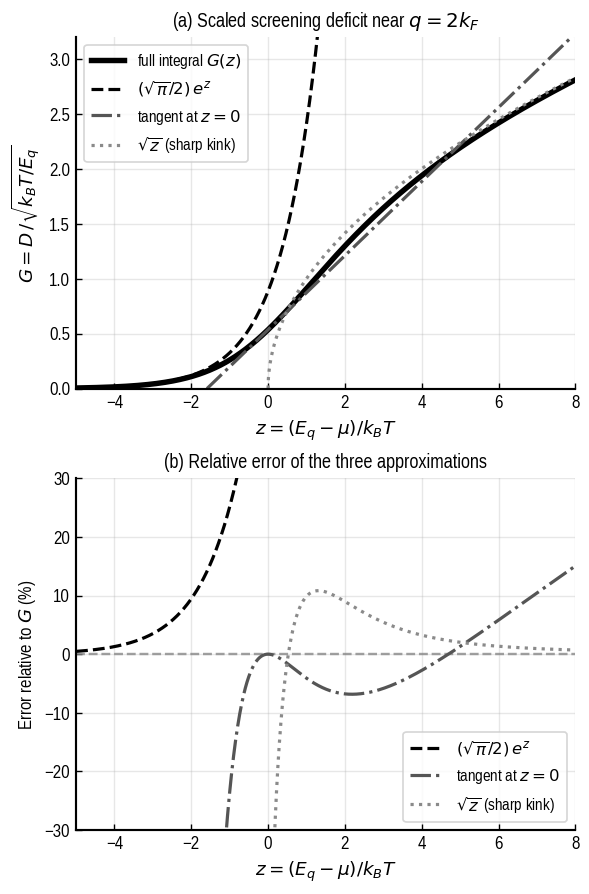

**Figure 1.** Screening deficit $D=1-P$ of a two-dimensional gas of independent electrons near $q=2k_F$, for $k_BT\ll\mu$. $P$ is the static polarisability divided by the density of states, $E_q=\hbar^2q^2/8m$, and $\mu$ is the chemical potential. (a) Numerical integral $G$ and three approximations. (b) Their relative errors.

Each approximation has its own range. The exponential, which treats the thermal tail classically, is best on the far left, and the tangent is best around the kink at $z=0$. The zero-temperature form $\sqrt z$ is best far to the right. It errs in both directions because $G$ is its thermal average: averaging lifts the foot of the dotted curve in (a) and lowers its shoulder.

The main handovers lie where two error curves in (b) are equally far from zero on opposite sides. Tangent and square root change places near $z\approx2.6$, each about 7% off. Exponential and tangent do so near $z\approx-1$, where the error is more than three times as large; a patchwork of the three formulas therefore needs the full integral there first. Crossing $G$ gives two brief advantages, to the square root near $z\approx0.5$ and to the tangent between $z=4$ and 5: the value is right there, but the slope is too steep.